# Magic-angle hopping and turning: three-segment cancellation

## Statement

A nuclear spin with an anisotropic shift precesses during three segments of equal length $\tau$. The sample sits in a rotor whose axis makes the magic angle $\theta_m=\arccos(1/\sqrt3)$, or 54.74°, with the static field. The segments start at the rotor phases

$$\varphi_k=\varphi_0+\frac{2\pi k}{3}\pmod{2\pi},\qquad k=0,1,2. \tag{1}$$

The rotor either rests during each segment (hopping) or rotates at a constant rate (turning). Between the segments, one component of the magnetisation is stored along the field. Under the premises listed below, four results hold.

**Cancellation.** The precession phases $\Phi_k$ of the three segments add up to

$$\Phi=\Phi_0+\Phi_1+\Phi_2=3\,\omega_{\rm iso}\,\tau , \tag{2}$$

where $\omega_{\rm iso}$ is the isotropic frequency offset. This holds for every crystallite orientation, starting phase $\varphi_0$, segment length and turning rate.

**Minimality.** Three is the smallest number of equal segments that cancels the anisotropy for every shift tensor and every $\tau$. With three segments, the spacing $2\pi/3$ is necessary.

**Cost of storage.** Each cosine/sine storage step halves the amplitude of the wanted signal per scan. With two steps, an initial magnetisation $M_0$ gives the mean signal

$$\overline M=\frac{M_0}{4}\,\Lambda\,e^{3i\omega_{\rm iso}\tau},\qquad \Lambda=\exp\!\left[-\frac{3\tau}{T_2}-\frac{2(D-\tau)}{T_1}\right]. \tag{3}$$

Here $D$ is the time between the starts of successive segments, and $T_1$ and $T_2$ are the longitudinal and transverse relaxation times.

**Separation of sidebands.** Under turning, the signal of a powder oscillates at the single frequency $\omega_{\rm iso}$ as a function of $t_1=3\tau$. The spinning sidebands appear as a function of the acquisition time $t_2$.

## Premises and conventions

1. The spins are independent and in a high field along the laboratory $z$ axis. In the frame rotating at the carrier frequency, the Hamiltonian is $H=\hbar\omega I_z$ with $\omega=\mathbf b\cdot\boldsymbol\Omega\,\mathbf b$. The vector $\mathbf b$ is the unit vector along the field, and $\boldsymbol\Omega$ is a real, constant tensor fixed in the crystallite. Quadrupole and spin–spin couplings are absent.
2. In a frame fixed to the rotor, with its $Z$ axis along the rotor axis, $\mathbf b=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta)$. This defines the rotor phase $\varphi$. Under turning, $\varphi=\varphi_0+\omega_r t$ with constant $\omega_r>0$. Under hopping, $\varphi$ is constant within each segment and changes during storage.
3. The segments start at the times $0$, $D$ and $2D$, with $D\ge\tau$. Two storage intervals of length $D-\tau$ separate them, and acquisition begins at the end of the third segment.
4. Pulses are instantaneous 90° rotations. Every scan starts at the same rotor phase, with a pulse that turns the equilibrium magnetisation $M_0$ onto the $x$ axis. Magnetisation that is transverse during a storage interval is discarded.
5. Relaxation is exponential, with times $T_1$ and $T_2$ that do not depend on orientation.

A paramagnetic shift has the form of premise 1 when the electron moments are replaced by thermal averages linear in the applied field. Their field at the nucleus is then linear in $\mathbf b$, so its component along $\mathbf b$ is a quadratic form in $\mathbf b$.

The transverse magnetisation is written $M=M_x+iM_y$ and is proportional to $\langle I_+\rangle$. Since $[I_z,I_+]=I_+$ for any spin quantum number, the Heisenberg equation gives $dM/dt=i\omega M$ in the absence of relaxation. A segment therefore multiplies $M$ by $e^{i\Phi_k}$, where $\Phi_k$ is the time integral of $\omega$ over that segment.

## Proof

### Step 1. The frequency as a function of rotor phase

The antisymmetric part of $\boldsymbol\Omega$ drops out of a quadratic form. The symmetric part is written $\omega_{\rm iso}\mathbf 1+\mathbf A$, with $\omega_{\rm iso}=\tfrac13\operatorname{Tr}\boldsymbol\Omega$ and $\mathbf A$ symmetric and traceless. Inserting $\mathbf b$ from premise 2 gives

$$\begin{aligned}\omega-\omega_{\rm iso}={}&A_{ZZ}\cos^2\theta+2\sin\theta\cos\theta\,(A_{XZ}\cos\varphi+A_{YZ}\sin\varphi)\\&+\sin^2\theta\,(A_{XX}\cos^2\varphi+A_{YY}\sin^2\varphi+2A_{XY}\sin\varphi\cos\varphi).\end{aligned}$$

By the double-angle formulas and $A_{XX}+A_{YY}=-A_{ZZ}$, the last bracket equals

$$-\tfrac12A_{ZZ}+\tfrac12(A_{XX}-A_{YY})\cos2\varphi+A_{XY}\sin2\varphi .$$

Writing the sines and cosines of $\varphi$ and $2\varphi$ as exponentials yields a Fourier series that ends at the second harmonic:

$$\omega(\varphi)=\omega_{\rm iso}+\sum_{m=-2}^{2}c_m e^{im\varphi},\qquad c_{-m}=c_m^*, \tag{4}$$

$$\begin{aligned}c_0&=\tfrac12(3\cos^2\theta-1)\,A_{ZZ},\\ c_1&=\tfrac12\sin2\theta\,(A_{XZ}-iA_{YZ}),\\ c_2&=\tfrac14\sin^2\theta\,(A_{XX}-A_{YY}-2iA_{XY}).\end{aligned} \tag{5}$$

The orientation of the crystallite enters through the rotor-frame components of $\mathbf A$.

### Step 2. The phase of one segment

Under turning, the rotor phase at a time $t'$ after the start of segment $k$ is $\varphi_k+\omega_r t'$. Integrating (4) term by term gives

$$\Phi_k=\omega_{\rm iso}\tau+\sum_{m=-2}^{2}c_m\,g_m\,e^{im\varphi_k}, \tag{6}$$

$$g_m=\int_0^\tau e^{im\omega_r t'}dt'=\frac{e^{im\omega_r\tau}-1}{im\omega_r}\quad(m\ne0),\qquad g_0=\tau .$$

Under hopping the integrand is constant, and (6) holds with $g_m=\tau$ for all $m$. In both cases $g_m$ is independent of $k$, because the three segments have the same length and the same rotor motion.

Under turning, condition (1) is met by the spacing

$$D=\left(n+\tfrac13\right)T_r,\qquad T_r=\frac{2\pi}{\omega_r},\qquad n=0,1,2,\dots \tag{7}$$

Any segment length can be accommodated by choosing $n$ large enough that $D\ge\tau$.

### Step 3. The sum over three segments

By (1), $e^{im\varphi_k}=e^{im\varphi_0}q^{mk}$ with $q=e^{2\pi i/3}$. Since $g_m$ does not depend on $k$, it can be taken outside the sum over segments:

$$\Phi=3\omega_{\rm iso}\tau+\sum_{m=-2}^{2}c_m\,g_m\,e^{im\varphi_0}\,S_m,\qquad S_m=\sum_{k=0}^{2}q^{mk}.$$

For $m=0$ the three terms equal one, so $S_0=3$. For $m=\pm1,\pm2$ we have $q^m\ne1$ and $q^{3m}=1$, and the geometric sum is

$$S_m=\frac{1-q^{3m}}{1-q^m}=0 .$$

Each of these harmonics therefore vanishes from $\Phi$, whatever the value of $g_m$. What remains is

$$\Phi=3\tau\left[\omega_{\rm iso}+\tfrac12(3\cos^2\theta-1)\,A_{ZZ}\right]. \tag{8}$$

At the magic angle $3\cos^2\theta=1$, and (8) becomes (2). No expansion in $\omega_r\tau$ or in the size of $\mathbf A$ has been made. The spacing of the segments removes the harmonics $m=\pm1,\pm2$, and the choice of angle removes the term $m=0$.

### Step 4. Three segments are needed

Consider any number of equal segments at the magic angle, with starting phases $\varphi_k$, and put $z_k=e^{i\varphi_k}$. By (5), $c_1$ and $c_2$ take arbitrary, independent complex values as $\mathbf A$ varies. The factors $g_1$ and $g_2$ are nonzero under hopping, and under turning for $0<\tau<T_r/2$. Cancellation for every tensor and every $\tau$ thus requires

$$\sum_k z_k=0\qquad\text{and}\qquad\sum_k z_k^2=0 .$$

One segment fails the first condition. For two segments the first condition gives $z_1=-z_0$, and the second sum is then $2z_0^2\ne0$.

For three segments the first condition gives $|z_0+z_1|^2=|z_2|^2=1$. This reads $2+2\cos(\varphi_1-\varphi_0)=1$, so $\cos(\varphi_1-\varphi_0)=-\tfrac12$. The same argument applies to each pair, which forces the phases (1) up to their order.

### Step 5. Storage by projection

Equation (2) describes the signal if no phase accumulates between the segments. Magnetisation along the field does not precess, so it can carry information across these intervals. Relaxation is left out in this step and restored in Step 6.

A storage pulse turns the transverse component at azimuth $\psi$, whose value is $\operatorname{Re}(Me^{-i\psi})$, onto the $z$ axis. The other two components are transverse after the pulse and are discarded by premise 4. At the end of the interval, the inverse pulse returns the stored component to azimuth $\psi$. The whole step is the map

$$\Pi_\psi M=e^{i\psi}\operatorname{Re}(Me^{-i\psi})=\tfrac12\left(M+e^{2i\psi}M^*\right). \tag{9}$$

The choice $\psi=0$ keeps the cosine part $\operatorname{Re}M$, and $\psi=\pi/2$ keeps the sine part $i\operatorname{Im}M$. Their sum restores $M$ but takes two scans, so the mean per scan is $M/2$.

Let the two storage steps have the azimuths $\psi_1$ and $\psi_2$. After the first segment, the first storage step and the second segment,

$$M=\tfrac12M_0\left[e^{i(\Phi_0+\Phi_1)}+e^{2i\psi_1}e^{i(\Phi_1-\Phi_0)}\right].$$

Applying (9) again and multiplying by $e^{i\Phi_2}$ gives four terms:

$$\begin{aligned}M=\frac{M_0}{4}\Big[&e^{i\Phi}+e^{2i\psi_1}e^{i(\Phi-2\Phi_0)}+e^{2i\psi_2}e^{i(2\Phi_2-\Phi)}\\&+e^{2i(\psi_2-\psi_1)}e^{i(\Phi-2\Phi_1)}\Big].\end{aligned} \tag{10}$$

Each of the last three terms contains the phase of a single segment and so retains the anisotropy. In the four scans with $\psi_1,\psi_2\in\{0,\pi/2\}$, the factors $e^{2i\psi_1}$ and $e^{2i\psi_2}$ take the values $\pm1$ independently. The last three terms then average to zero, leaving $\tfrac14M_0e^{i\Phi}$.

### Step 6. Relaxation

Each segment multiplies $M$ by $e^{-\tau/T_2}$. Each storage interval multiplies the stored component by $e^{-(D-\tau)/T_1}$. Three segments and two intervals together give the factor $\Lambda$ of (3).

During storage the longitudinal magnetisation also gains the recovery term $M_0[1-e^{-(D-\tau)/T_1}]$, which the return pulse places along $e^{i\psi}$. Replacing $\psi$ by $\psi+\pi$ reverses this contribution and leaves (9) unchanged. The mean over the sixteen scans with $\psi_1,\psi_2\in\{0,\pi/2,\pi,3\pi/2\}$ therefore removes both recovery terms as well as the last three terms of (10). With (2), this proves (3).

### Step 7. The two-dimensional signal

For turning at the magic angle, define the real periodic function $\xi$ and the Fourier coefficients $F_N$ by

$$\xi(\varphi)=\sum_{m=\pm1,\pm2}\frac{c_m e^{im\varphi}}{im\omega_r},\qquad e^{i\xi(\varphi)}=\sum_{N=-\infty}^{\infty}F_Ne^{iN\varphi}. \tag{11}$$

By (4), $\omega=\omega_{\rm iso}+\omega_r\,d\xi/d\varphi$. Acquisition starts at the rotor phase $\varphi_a=\varphi_2+\omega_r\tau$, so the phase gained in a further time $t_2$ is

$$\omega_{\rm iso}t_2+\xi(\varphi_a+\omega_rt_2)-\xi(\varphi_a).$$

Rotating a crystallite about the rotor axis is equivalent to shifting $\varphi_0$. For crystallites distributed uniformly about that axis, $\varphi_a$ is therefore uniform at every $\tau$. Orthogonality of the exponentials gives

$$\frac1{2\pi}\int_0^{2\pi}e^{i\xi(\varphi_a+\omega_rt_2)}e^{-i\xi(\varphi_a)}\,d\varphi_a=\sum_N|F_N|^2e^{iN\omega_rt_2}.$$

The factor (3) is the same for all crystallites. With $t_1=3\tau$, the mean signal is thus

$$s(t_1,t_2)=\frac{M_0}{4}\,\Lambda\,e^{i\omega_{\rm iso}t_1}\,e^{-t_2/T_2}\sum_N|F_N|^2e^{i(\omega_{\rm iso}+N\omega_r)t_2}. \tag{12}$$

At fixed $D$, the factor $\Lambda$ is a real exponential in $t_1$ and adds no oscillation. Every sideband, at $\omega_{\rm iso}+N\omega_r$ in the second dimension, lies at $\omega_{\rm iso}$ in the first. Parseval's theorem and $|e^{i\xi}|=1$ give $\sum_N|F_N|^2=1$, so $s(t_1,0)$ collects the weight of all sidebands. Averaging over the remaining orientations of a powder replaces $|F_N|^2$ by its mean and preserves both properties.

## Numerical illustration: a paramagnetically shifted ⁷Li site at 30 kHz

A model ⁷Li site stands in for lithium in a paramagnetic solid such as LiFePO₄. Its parameters are assumed, and the results belong to the model. The experiment is projection magic-angle turning (projection-MAT), that is, turning with the storage steps (9).

The rotation frequency is $\omega_r/2\pi$ = 30 kHz and the segment length is $\tau$ = 8 μs. The rotor period is 33.3 μs, and (7) with $n=0$ gives $D$ = 11.1 μs, which exceeds $\tau$.

The site has no quadrupole coupling, as premise 1 requires. It has an assumed offset $\omega_{\rm iso}/2\pi$ = 5 kHz and an axial tensor

$$\mathbf A=\tfrac12\omega_a\,(3\,\mathbf u\mathbf u^{\mathsf T}-\mathbf 1),\qquad \mathbf u=(\sin\beta,\ 0,\ \cos\beta),$$

with an assumed anisotropy $\omega_a/2\pi$ = 90 kHz. The crystallite has the assumed angles $\beta$ = 45° and $\varphi_0$ = 20°. At the magic angle, (5) gives the real coefficients

$$c_1=\frac{\sqrt2}{4}\,\omega_a\sin2\beta,\qquad c_2=\frac14\,\omega_a\sin^2\beta ,$$

so that $c_1/2\pi$ = 31.8 kHz and $c_2/2\pi$ = 11.25 kHz. Combining the terms $\pm m$ in (6) gives

$$\Phi_k=\omega_{\rm iso}\tau+\sum_{m=1}^{2}\frac{2c_m}{m\omega_r}\left[\sin m(\varphi_k+\omega_r\tau)-\sin m\varphi_k\right].$$

The contributions, in radians, are as follows.

| Segment | Isotropic | $m=1$ | $m=2$ | $\Phi_k$ |
|---|---|---|---|---|
| $k=0$ | 0.251 | 1.309 | -0.444 | 1.117 |
| $k=1$ | 0.251 | -2.900 | 0.744 | -1.905 |
| $k=2$ | 0.251 | 1.590 | -0.300 | 1.542 |
| Sum | 0.754 | 0 | 0 | 0.754 |

In each segment the anisotropic phase is larger in magnitude than the isotropic one, yet each harmonic sums to zero. The total phase corresponds to the frequency $\Phi/(6\pi\tau)$ = 5 kHz, the isotropic offset. If the rotor angle exceeds $\theta_m$ by an assumed 0.5°, equation (8) with $A_{ZZ}=\tfrac12\omega_a(3\cos^2\beta-1)$ changes this frequency by −277 Hz.

The precession phases $\Phi_k$ and their sum $\Phi$ are plotted against the segment length $\tau$ for the same crystallite, with $\theta=\theta_m$, $\beta$ = 45°, $\varphi_0$ = 20° and $\omega_r/2\pi$ = 30 kHz held fixed. Each single phase follows its own curve, set mainly by the anisotropy, and takes its tabulated value at $\tau$ = 8 μs. Their sum lies on the straight line $3\omega_{\rm iso}\tau$ of (2) at every segment length.

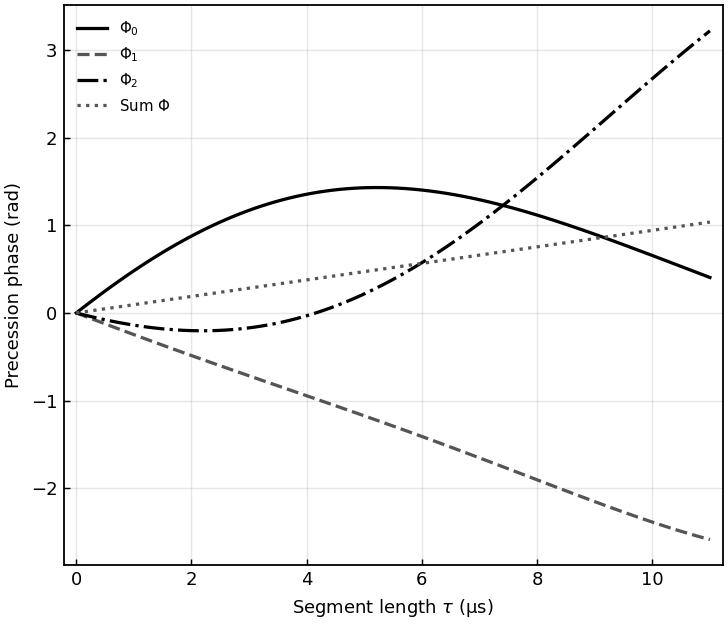

Now return to the magic angle and take crystallites with this $\beta$ distributed uniformly about the rotor axis. Since $c_1$ and $c_2$ are real, $\xi$ is odd, and (11) gives

$$F_N=\frac1\pi\int_0^\pi\cos[\xi(\varphi)-N\varphi]\,d\varphi .$$

| $N$ | −3 | −2 | −1 | 0 | 1 | 2 | 3 |
|---|---|---|---|---|---|---|---|
| $\lvert F_N\rvert^2$ | 0.001 | 0.124 | 0.456 | 0.023 | 0.170 | 0.155 | 0.056 |

In the acquisition dimension, the centreband at $\omega_{\rm iso}$ carries the fraction 0.023 of the intensity, less than either first sideband. In the $t_1$ dimension, all orders contribute at $\omega_{\rm iso}$. With assumed relaxation times $T_1$ = 2 ms and $T_2$ = 200 μs, the relaxation factor is $\Lambda$ = 0.884. Including the factor $\tfrac14$ from the two storage steps, the isotropic signal (3) has an amplitude of 0.221 $M_0$ per scan and a phase of 0.754 rad.